\section*{Mask error factor of a three-beam grating image: problems and solutions}

\textbf{Conventions for all problems.} A thin mask carries a periodic pattern of spaces. All lengths are quoted at wafer scale, that is, mask lengths divided by the reduction ratio $M$. The pitch is $p$ and the mask space has width $w$, with $0<w<p$. The amplitude transmission is 1 inside the space and a real constant $t$ outside it, with $-1<t<1$. A negative $t$ describes a background that shifts the phase by $\pi$.

The mask is illuminated coherently by a normally incident plane wave. Its electric field is parallel to the grating lines, so the fields of the diffracted orders add as scalars. The image is formed in air, in focus and without aberrations, and the lens transmits every order inside its pupil with the same amplitude. Intensities are relative to that of a fully clear mask.

The resist is positive and follows a threshold model: it clears where dose times intensity exceeds a fixed value. At fixed dose it therefore clears where $I(x)>I_{\rm th}$, with $I_{\rm th}$ constant. The cleared region centred on $x=0$ is the printed space, of width $s$, with $0<s<p$. The \emph{mask error factor} is the derivative $ds/dw$ at fixed dose and fixed pitch, for an error $dw$ common to all spaces and divided equally between the two edges of each space.

\subsection*{Problem 1. The orders that form the image (3 marks)}

(a) Find the range of pitch for which the lens passes the orders $0$, $+1$ and $-1$ and no others. (b) Check the case of wavelength $\lambda=248$~nm, numerical aperture $\mathrm{NA}=0.6$ and $p=500$~nm.

\textbf{Solution.} (a) At normal incidence, order $n$ travels towards the wafer with direction sine $n\lambda/p$. It enters the pupil if $|n|\lambda/p\le \mathrm{NA}$. The first orders must pass and the second orders must be blocked:
\begin{equation}
\frac{\lambda}{p}\le \mathrm{NA}<\frac{2\lambda}{p}
\quad\Longleftrightarrow\quad
\frac{\lambda}{\mathrm{NA}}\le p<\frac{2\lambda}{\mathrm{NA}} .
\label{eq:range}
\end{equation}
Orders with $|n|>2$ have larger direction sines than the second orders, so they are blocked too.

(b) The range runs from 413~nm to 827~nm and contains the given pitch. The direction sines are 0.496 for the first orders and 0.992 for the second, on either side of the numerical aperture. The image is a three-beam image.

\subsection*{Problem 2. Amplitudes of the three orders (4 marks)}

Calculate the amplitudes $a_0$ and $a_{\pm1}$ of the orders for a mask space centred on $x=0$.

\textbf{Solution.} Write the mask as a uniform background plus a space of height $1-t$:
\begin{equation}
m(x)=t+(1-t)\,r(x),\qquad
r(x)=\begin{cases}1,&|x|<w/2\\ 0,&w/2<|x|<p/2\end{cases}
\end{equation}
and continue $r$ with period $p$. The amplitude of order $n$ is the Fourier coefficient
\begin{equation}
a_n=\frac1p\int_{-p/2}^{p/2}m(x)\,e^{-2\pi i n x/p}\,dx .
\end{equation}
The constant $t$ contributes to $n=0$ and integrates to zero over a period for every other $n$. The remaining integral runs over the space:
\begin{equation}
a_0=t+(1-t)\frac wp,\qquad
a_{1}=a_{-1}=\frac{1-t}{\pi}\sin\frac{\pi w}{p}.
\label{eq:orders}
\end{equation}
Both first-order amplitudes are real and equal because the mask is real and even. Since $t<1$ and $0<w<p$, $a_1$ is positive.

\subsection*{Problem 3. Field at the printed edge (3 marks)}

Find the image field and express its value at the edge $x=s/2$ through $w$, $s$, $p$ and $t$.

\textbf{Solution.} The three passed orders add to
\begin{equation}
E(x)=a_0+a_1e^{2\pi i x/p}+a_{-1}e^{-2\pi i x/p}
=a_0+2a_1\cos\frac{2\pi x}{p},\qquad I(x)=E(x)^2 .
\label{eq:field}
\end{equation}
At $x=s/2$ the argument of the cosine is $\pi s/p$. With the amplitudes \eqref{eq:orders},
\begin{equation}
E(s/2)=t+(1-t)\,G(w,s),\qquad
G(w,s)=\frac wp+\frac2\pi\sin\frac{\pi w}{p}\cos\frac{\pi s}{p}.
\label{eq:edge}
\end{equation}
The function $G$ contains no $t$. It is the edge field of a mask with an opaque background. The background enters as an offset $t$ and a scale factor $1-t$, both independent of $w$ and $s$.

\subsection*{Problem 4. When a single space prints (5 marks)}

The threshold is set to $I_{\rm th}=E(s/2)^2$. Find the condition under which the resist clears for $|x|<s/2$ and nowhere else in the period, with the intensity at the line centre $x=p/2$ strictly below threshold.

\textbf{Solution.} Because $a_1>0$, the field \eqref{eq:field} falls monotonically from $x=0$ to $x=p/2$. Let $e=E(s/2)$. If $e$ were negative, points just outside the edge would have a more negative field and hence a higher intensity than the edge, so they would clear. If $e$ were zero, the threshold would be zero and every point with a nonzero field would clear. Hence $e>0$.

For $e>0$, the resist clears where $E>e$, which is the region $|x|<s/2$, and also where $E<-e$. The second region is absent, with the line centre strictly below threshold, if the lowest field satisfies $E(p/2)>-e$. The condition is therefore
\begin{equation}
E(s/2)+E(p/2)>0 .
\end{equation}
It also secures $e>0$: monotonicity gives $e>E(p/2)$, and together with $e>-E(p/2)$ this means $e>|E(p/2)|\ge0$. Inserting $E(p/2)=a_0-2a_1$ and $E(s/2)=a_0+2a_1\cos(\pi s/p)$ gives
\begin{equation}
\cos\frac{\pi s}{p}>1-\frac{a_0}{a_1}.
\label{eq:single}
\end{equation}
The cosine decreases for $0<s<p$. When the right side lies between $-1$ and 1, the printed space must therefore be narrower than
\begin{equation}
s_{\max}=\frac p\pi\arccos\!\left(1-\frac{a_0}{a_1}\right).
\label{eq:smax}
\end{equation}

\subsection*{Problem 5. The mask error factor (6 marks)}

Condition \eqref{eq:single} is met. (a) Derive $ds/dw$ at fixed dose. (b) Identify the contribution of each order. (c) Show that the background also cancels for a finite mask error, if masks with different $t$ start from the same pair $(w,s)$.

\textbf{Solution.} (a) Fixed dose means fixed $I_{\rm th}=E(s/2)^2$. Its differential is $2E(s/2)\,dE(s/2)=0$, and $E(s/2)>0$, so $dE(s/2)=0$. In \eqref{eq:edge} $t$ is constant and $1-t$ is not zero, which leaves $dG=0$:
\begin{equation}
\frac{\partial G}{\partial w}\,dw+\frac{\partial G}{\partial s}\,ds=0 .
\end{equation}
The partial derivatives are
\begin{equation}
\frac{\partial G}{\partial w}=\frac1p\left[1+2\cos\frac{\pi w}{p}\cos\frac{\pi s}{p}\right],\qquad
\frac{\partial G}{\partial s}=-\frac2p\sin\frac{\pi w}{p}\sin\frac{\pi s}{p}.
\end{equation}
Dividing gives the mask error factor
\begin{equation}
\boxed{\;\frac{ds}{dw}=\frac{1+2\cos(\pi w/p)\cos(\pi s/p)}{2\sin(\pi w/p)\sin(\pi s/p)}\;}
\label{eq:mef}
\end{equation}

(b) The 1 in the numerator comes from the term $w/p$, the change of the zero order. The cosine product comes from the change of the two first orders. The denominator is the slope of the image field at the edge, which the first orders alone produce.

(c) During a continuous change of $w$ at fixed dose, $E(s/2)$ stays at the positive root $\sqrt{I_{\rm th}}$. By \eqref{eq:edge}, $G(w,s)$ then keeps its initial value $g$, and solving for $s$ gives
\begin{equation}
\cos\frac{\pi s}{p}=\frac{\pi}{2\sin(\pi w/p)}\left(g-\frac wp\right).
\label{eq:finite}
\end{equation}
The value $g=G(w,s)$ at the start depends on the initial widths and not on $t$. The whole curve $s(w)$ is thus the same for every real background, as long as \eqref{eq:single} holds along it. The threshold that belongs to the initial widths does depend on $t$.

\subsection*{Problem 6. Reduction and amplification of mask errors (5 marks)}

(a) For which widths is $ds/dw<1$? (b) Evaluate \eqref{eq:mef} for $s=w$ and find its minimum. (c) Evaluate it for $w=p/2$.

\textbf{Solution.} (a) Subtract 1 from \eqref{eq:mef} and combine the products with the addition theorem:
\begin{equation}
\frac{ds}{dw}-1=\frac{1+2\cos[\pi(w+s)/p]}{2\sin(\pi w/p)\sin(\pi s/p)} .
\end{equation}
The denominator is positive. The angle $\pi(w+s)/p$ lies between 0 and $2\pi$, and there its cosine is below $-1/2$ between $2\pi/3$ and $4\pi/3$. Therefore
\begin{equation}
\frac{ds}{dw}<1\quad\Longleftrightarrow\quad \frac{2p}{3}<w+s<\frac{4p}{3}.
\label{eq:unity}
\end{equation}
At either limit the printed space changes by as much as the mask space. Outside the limits the error is amplified.

(b) With $s=w$ and $\cos^2=1-\sin^2$,
\begin{equation}
\left.\frac{ds}{dw}\right|_{s=w}=\frac{3}{2\sin^2(\pi w/p)}-1 .
\end{equation}
The minimum is $1/2$, at $w=p/2$. Whether these widths can be printed as a single space is decided by \eqref{eq:single}.

The ratio $w/p$ is varied in the figure, which shows the mask error factor with $s=w$ at every point. The curve lies below 1 between $w=p/3$ and $w=2p/3$, the limits that \eqref{eq:unity} gives for equal widths. Outside them it rises ever more steeply, towards narrow and wide spaces alike.

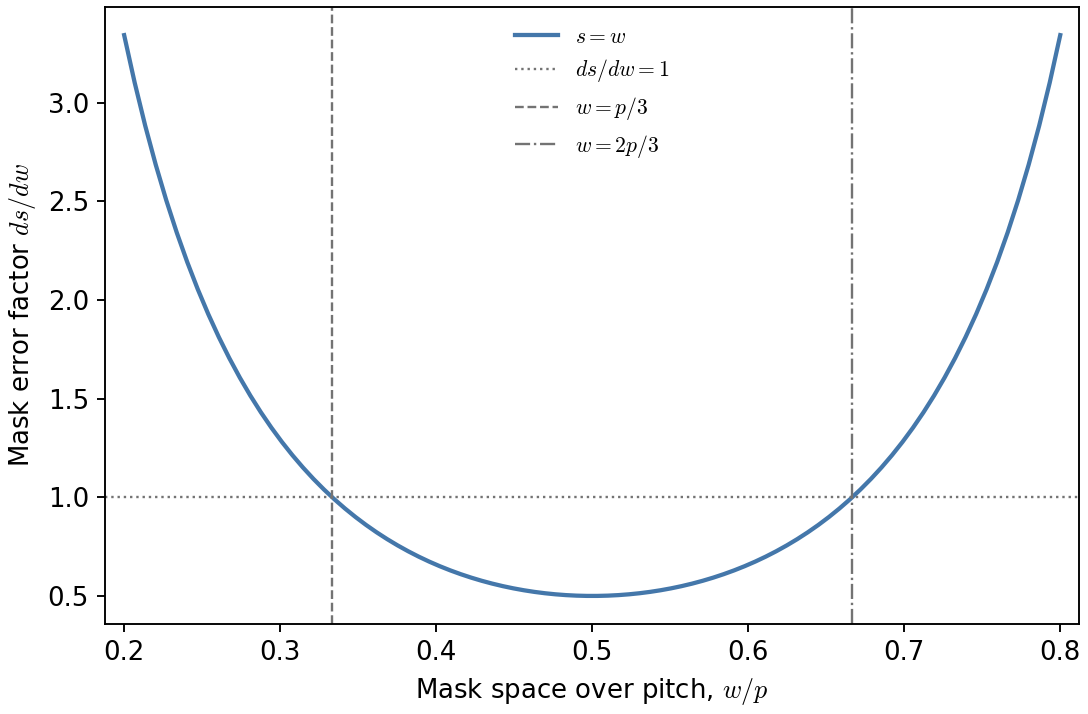

(c) For $w=p/2$ the cosine of $\pi w/p$ vanishes and its sine is 1:
\begin{equation}
\left.\frac{ds}{dw}\right|_{w=p/2}=\frac{1}{2\sin(\pi s/p)} .
\label{eq:half}
\end{equation}
Here the first-order amplitude is at its maximum as a function of $w$. To first order, a mask error then acts through the zero order alone.

\subsection*{Problem 7. Correcting the error by dose (4 marks)}

A mask error $dw$ is to be compensated by a change of the dose $D$ so that $s$ keeps its value. Find the relative dose change and decide whether the background cancels.

\textbf{Solution.} At the edge the product $D\,E(s/2)^2$ equals the fixed clearing value. Taking the logarithmic differential at constant $s$,
\begin{equation}
\frac{dD}{D}=-\frac{2}{E(s/2)}\frac{\partial E(s/2)}{\partial w}\,dw .
\end{equation}
The derivative follows from \eqref{eq:edge}:
\begin{equation}
\frac{dD}{D}=-\frac{2(1-t)}{E(s/2)}\left[1+2\cos\frac{\pi w}{p}\cos\frac{\pi s}{p}\right]\frac{dw}{p}.
\label{eq:dose}
\end{equation}
The background does not cancel. Substituting $E(s/2)=t+(1-t)G$ turns the prefactor into $-2/[G+t/(1-t)]$. Since $t/(1-t)$ increases with $t$, a negative $t$ makes the required dose change larger in magnitude than for an opaque background with the same $w$ and $s$.

\subsection*{Problem 8. Application to an attenuated phase-shifting mask (10 marks)}

An ideal attenuated mask has a background with intensity transmission 6\% and phase shift $\pi$. The mask space is $w=250$~nm in a pitch of $p=500$~nm, imaged at $\lambda=248$~nm with $\mathrm{NA}=0.6$. (a) Can the dose be chosen so that a single space of $s=w$ prints? (b) The dose is set to print $s=220$~nm. Find the mask error factor. (c) All spaces on the mask itself are 8~nm too wide, and $M=4$. Find the change of the printed space at fixed dose. (d) Find the dose change that restores $s$, and compare with an opaque background.

\textbf{Solution.} Problem 1 showed that three beams form this image. The amplitude of the background is the negative root of its intensity transmission, $t=-0.245$. From \eqref{eq:orders},
\begin{equation}
a_0=0.378,\qquad a_1=0.396.
\end{equation}

(a) For $s=w=p/2$ the left side of \eqref{eq:single} is zero, so the condition would require $a_0>a_1$. The amplitudes violate it. The edge intensity would be $a_0^2=0.143$, while the line centre has $(a_0-2a_1)^2=0.172$. The line centre would clear as well, so no dose prints a single space of this width. By \eqref{eq:smax} the printed space must be narrower than
\begin{equation}
s_{\max}=242.5\ \mathrm{nm}.
\end{equation}

(b) The chosen width is below $s_{\max}$. The threshold is $I_{\rm th}=0.277$, above the intensity at the line centre. As $w=p/2$, \eqref{eq:half} applies:
\begin{equation}
\frac{ds}{dw}=\frac{1}{2\sin(\pi s/p)}=0.509.
\end{equation}
The value is below 1, in agreement with \eqref{eq:unity}: the sum $w+s=470$~nm lies between $2p/3=333$~nm and $4p/3=667$~nm.

(c) At wafer scale the mask error is the error on the mask divided by $M$, or $\Delta w=2$~nm. To first order,
\begin{equation}
\Delta s=\frac{ds}{dw}\,\Delta w=1.018\ \mathrm{nm}.
\end{equation}
The finite relation \eqref{eq:finite}, with $g=0.619$ and the widened mask space, gives $\Delta s=1.015$~nm. The two results agree within one percent. The line centre of the changed image has intensity 0.168, still below threshold, so a single space prints.

(d) Equation \eqref{eq:dose} requires the dose to be lowered by 1.89\%. The table repeats the calculation for an opaque background, $t=0$, with the same $w$, $s$ and mask error.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & attenuated & opaque\\
\hline
$a_0$ & 0.378 & 0.500\\
$a_1$ & 0.396 & 0.318\\
Threshold $I_{\rm th}$ & 0.277 & 0.384\\
Line-centre intensity & 0.172 & 0.0187\\
$ds/dw$ & 0.509 & 0.509\\
Dose reduction (\%) & 1.89 & 1.29\\
\hline
\end{tabular}
\end{center}

Both masks print a single space, because their line-centre intensities lie below their thresholds. They share one mask error factor, although their thresholds differ. The attenuated mask needs the larger dose correction for the same error, as Problem 7 predicts for negative $t$.